**Cluster dynamics of Al₃Sc in aluminium: from jump rates to the classical nucleation rate**

**Premises and conventions.** A dilute solution of Sc in Al occupies a lattice with volume Ω per site. A cluster is labelled by its number n of Sc atoms, and Cₙ is the number of n-clusters per lattice site, so C₁ is the monomer fraction. Monomers alone move, with diffusion coefficient D. Clusters are compact pieces of Al₃Sc on the same lattice. Each Sc atom brings three Al atoms with it, so the cluster volume per Sc atom, Ωₚ, is given by Ωₚ/Ω = 4. A spherical cluster has radius Rₙ = (3nΩₚ/4π)^(1/3), which is also taken as its capture radius, down to n = 1.

Fₙ is the free energy needed to replace pure matrix by an n-cluster at a fixed place, with internal and orientational entropy included. The chemical potential μ is that of Sc exchanged against Al. T is the temperature and k is Boltzmann's constant. D and Fₙ do not depend on C₁.

**Problem 1. Absorption**

Find the rate βₙ at which an n-cluster absorbs monomers, if the diffusion field around it is stationary, the monomer fraction far away is C₁, and every monomer that reaches Rₙ is captured.

**Solution.** The stationary, spherically symmetric diffusion equation has solutions a + b/r. The conditions c(Rₙ) = 0 and c(∞) = C₁ give

c(r) = C₁(1 − Rₙ/r).

The number density of monomers is c/Ω, so the inward flux density at the surface is (D/Ω)c′(Rₙ) = DC₁/(ΩRₙ). Multiplication by the area 4πRₙ² gives

βₙ = 4πRₙDC₁/Ω.

The same expression is adopted for n = 1, where two monomers meet.

**Problem 2. The cluster gas**

Clusters that do not interact are distributed over Nₛ lattice sites. Find their equilibrium fractions, called Eₙ, in terms of C₁.

**Solution.** For Nₙ clusters of each size, with Nₙ ≪ Nₛ, the free energy is

G = Σₙ [NₙFₙ + kT(Nₙ ln(Nₙ/Nₛ) − Nₙ)].

It is minimised at fixed total solute Σ nNₙ, with μ as the Lagrange multiplier. Since the derivative of N ln(N/Nₛ) − N is ln(N/Nₛ), the condition reads

Fₙ + kT ln Eₙ = nμ, or Eₙ = exp[(nμ − Fₙ)/kT].

For n = 1 this gives μ = F₁ + kT ln C₁. Elimination of μ leads to

Eₙ = Kₙ C₁ⁿ, with Kₙ = exp[−(Fₙ − nF₁)/kT] and K₁ = 1.

In a supersaturated solution the same formula defines a constrained equilibrium: the distribution that would carry no net flux between neighbouring sizes at the actual C₁.

**Problem 3. Emission**

A cluster of n + 1 Sc atoms emits a monomer at a rate αₙ₊₁ that depends on the cluster and on T, but not on the surrounding monomers. Determine αₙ₊₁.

**Solution.** Consider a solution in true equilibrium. Detailed balance requires

βₙEₙ = αₙ₊₁Eₙ₊₁.

With the results of Problems 1 and 2,

αₙ₊₁ = (4πRₙDC₁/Ω) exp[(Fₙ₊₁ − Fₙ − μ)/kT].

Since exp(−μ/kT) = exp(−F₁/kT)/C₁, the monomer fraction cancels:

αₙ₊₁ = (4πRₙD/Ω) exp[(Fₙ₊₁ − Fₙ − F₁)/kT].

The right-hand side contains no C₁. It therefore does not matter which equilibrium was used, and the same rate holds in a supersaturated solution. Supersaturation enters the kinetics through βₙ and through the populations Cₙ.

**Problem 4. Gibbs–Thomson growth**

For n ≥ 2 let Fₙ have the capillary form

Fₙ = nμₑ + An^(2/3), with A = σ(36πΩₚ²)^(1/3),

where σ is the interface free energy per area and μₑ is the chemical potential at equilibrium with a flat interface. Let Cₑ be the monomer fraction at that equilibrium. Find the mean growth rate of a large cluster.

**Solution.** The result of Problem 2 for n = 1 gives μₑ = F₁ + kT ln Cₑ. For n ≥ 3 the emission rate is therefore

αₙ = (4πRₙ₋₁DCₑ/Ω) exp{A[n^(2/3) − (n − 1)^(2/3)]/kT}.

For large n the bracket tends to (2/3)n^(−1/3). The corresponding energy is the derivative of the interface energy 4πRₙ²σ with respect to n, which equals 2σΩₚ/R. In the same limit Rₙ₋₁ may be replaced by Rₙ = R. The mean rate dn/dt = βₙ − αₙ becomes

dn/dt = (4πRD/Ω)[C₁ − Cₑ exp(2σΩₚ/RkT)].

Because dR/dn = Ωₚ/(4πR²),

dR/dt = (Ωₚ/Ω)(D/R)[C₁ − Cₑ exp(2σΩₚ/RkT)].

The second term in the bracket is the Gibbs–Thomson monomer fraction at a curved interface. For Al₃Sc the prefactor Ωₚ/Ω is 4. Growth vanishes at

R* = 2σΩₚ/[kT ln(C₁/Cₑ)].

**Problem 5. The stationary flux**

Monomers are held at fixed C₁, and clusters are removed when they reach size N + 1, far above the critical size. Find the stationary nucleation rate per volume J, first as a sum over sizes and then in the limit of a large critical cluster.

**Solution.** The net flux per site from n to n + 1 is j = βₙCₙ − αₙ₊₁Cₙ₊₁. Detailed balance turns it into

j = βₙEₙ(Cₙ/Eₙ − Cₙ₊₁/Eₙ₊₁).

In the stationary state j is the same for every n. Divide by βₙEₙ and sum from 1 to N. The right-hand side telescopes to C₁/E₁ − Cₙ/Eₙ taken at n = N + 1, which is 1 − 0. Hence

J = j/Ω = (1/Ω)[Σₙ 1/(βₙEₙ)]⁻¹, with n from 1 to N.

For n ≥ 2 write Eₙ = exp(−ΔGₙ/kT). Then

ΔGₙ = Fₙ − nμ = An^(2/3) − nΔμ,

Δμ = μ − μₑ = kT ln(C₁/Cₑ).

This is the classical nucleation barrier, and its driving force per Sc atom is set by the monomers. Setting the derivative to zero gives

n* = [(2/3)A/Δμ]³ and ΔG* = (4/27)A³/Δμ² = n*Δμ/2.

The radius belonging to n* is the R* of Problem 4. The second derivative at the maximum is −Δμ/(3n*). Near n* the summand is therefore

(1/β*) exp(ΔG*/kT) exp[−πZ²(n − n*)²], with Z = [Δμ/(6πkTn*)]^(1/2),

where β* is the absorption rate at n*.

Let n* → ∞ at fixed Δμ/kT and C₁. The width 1/Z grows as n*^(1/2), so the sum passes into an integral. The relative width 1/(Zn*) falls as n*^(−1/2), so βₙ may be taken at n* and the quadratic expansion suffices. The Gaussian integral is 1/Z, and

J = (1/Ω) Z β* exp(−ΔG*/kT).

This is the classical nucleation rate, with β* = 4πR*DC₁/Ω.

**Problem 6. Monomers or total solute?**

Let the total solute fraction x be carried by clusters up to a size m below n*, with populations in constrained equilibrium. Let xₑ be the same sum at C₁ = Cₑ. Compare ln(x/xₑ) with the driving force ln(C₁/Cₑ).

**Solution.** The solute balance is

x = Σₙ nKₙC₁ⁿ, with n from 1 to m,

so that

x/C₁ = 1 + 2K₂C₁ + 3K₃C₁² + …

Every Kₙ is positive, so for m ≥ 2 this ratio increases with C₁. For C₁ > Cₑ it follows that x/C₁ > xₑ/Cₑ, and therefore

ln(x/xₑ) > ln(C₁/Cₑ).

Solute already bound in small clusters raises x but does not contribute to μ = F₁ + kT ln C₁. Using total solute in place of monomers overstates the driving force and, since ΔG* varies as 1/Δμ², understates the barrier.

**Problem 7. Al₃Sc in an aluminium wiring line**

The grain interior of an aluminium wiring line holds a total Sc fraction x = 6 × 10⁻⁴ at T = 600 K. Model it with the assumed parameters Ω = 0.017 nm³, D = 5 × 10⁻¹⁹ m²/s, σ = 0.12 J/m² and Cₑ = 10⁻⁵. The capillary form is assumed for all n ≥ 2, and the solute balance is cut at m = 5, also an assumption. Find C₁, the critical cluster and J. Compare J with the discrete sum and with the rate obtained from total solute. Then find the growth rate of a cluster with n = 500.

**Solution.**

*Monomer fraction.* With Ωₚ/Ω = 4, the reduced interface energy is A/kT = 11.7. For n ≥ 2 the capillary form gives Eₙ = (C₁/Cₑ)ⁿ exp(−An^(2/3)/kT), so the balance to be solved is

x = C₁ + Σₙ n(C₁/Cₑ)ⁿ exp(−An^(2/3)/kT), with n from 2 to 5.

Its root is C₁ = 5.29 × 10⁻⁴. A share 0.881 of the Sc atoms is present as monomers.

*Critical cluster.* The driving force is Δμ/kT = ln(C₁/Cₑ) = 3.97. It gives

- n* = 7.54, which lies above the cut m = 5
- R* = 0.497 nm
- ΔG*/kT = 15.0
- Z = 0.167
- β* = 0.0970 s⁻¹

*Nucleation rate.* The classical formula yields J = 3.04 × 10¹⁴ cm⁻³ s⁻¹. The discrete sum of Problem 5, taken to N = 60, yields 3.04 × 10¹⁴ cm⁻³ s⁻¹. The ratio of the discrete to the classical value is 1.00.

*Total solute in place of monomers.* The equilibrium sum is xₑ = 1.00 × 10⁻⁵, so ln(x/xₑ) = 4.09. If x and xₑ replace C₁ and Cₑ throughout the classical formula, the critical size becomes 6.87 and the reduced barrier 14.1. The rate becomes 8.73 × 10¹⁴ cm⁻³ s⁻¹, which is 2.88 times the monomer-based value.

The classical rate based on monomers and the discrete sum practically coincide, while the rate based on total solute lies above both, by a factor that grows with x. The curves show J against the total Sc fraction, with C₁ found anew from the solute balance at each x. Held fixed are T = 600 K, σ = 0.12 J/m², Cₑ = 10⁻⁵, D = 5 × 10⁻¹⁹ m²/s, Ω = 0.017 nm³ and the cut m = 5.

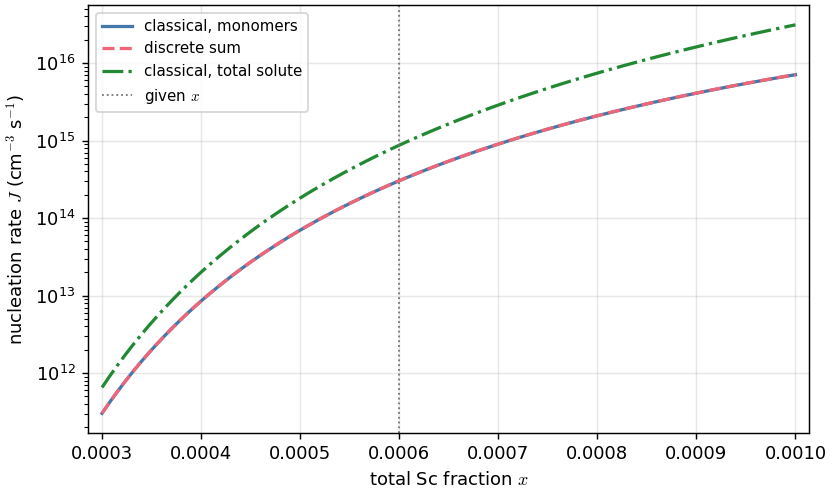

*Growth.* A cluster with n = 500 has R = 2.01 nm. The Gibbs–Thomson monomer fraction at its surface is 2.67 × 10⁻⁵, below C₁, so the cluster grows. Problem 4 gives

dR/dt = 4(D/R)[C₁ − Cₑ exp(2σΩₚ/RkT)] = 5.00 × 10⁻⁴ nm/s.

The discrete difference βₙ − αₙ, converted with dR/dn = Ωₚ/(4πR²), gives 5.00 × 10⁻⁴ nm/s.

These values belong to the model with its assumed parameters. Within it, one set of rates βₙ and αₙ supplies both the nucleation rate and the later growth, and the monomer fraction fixes the driving force for both.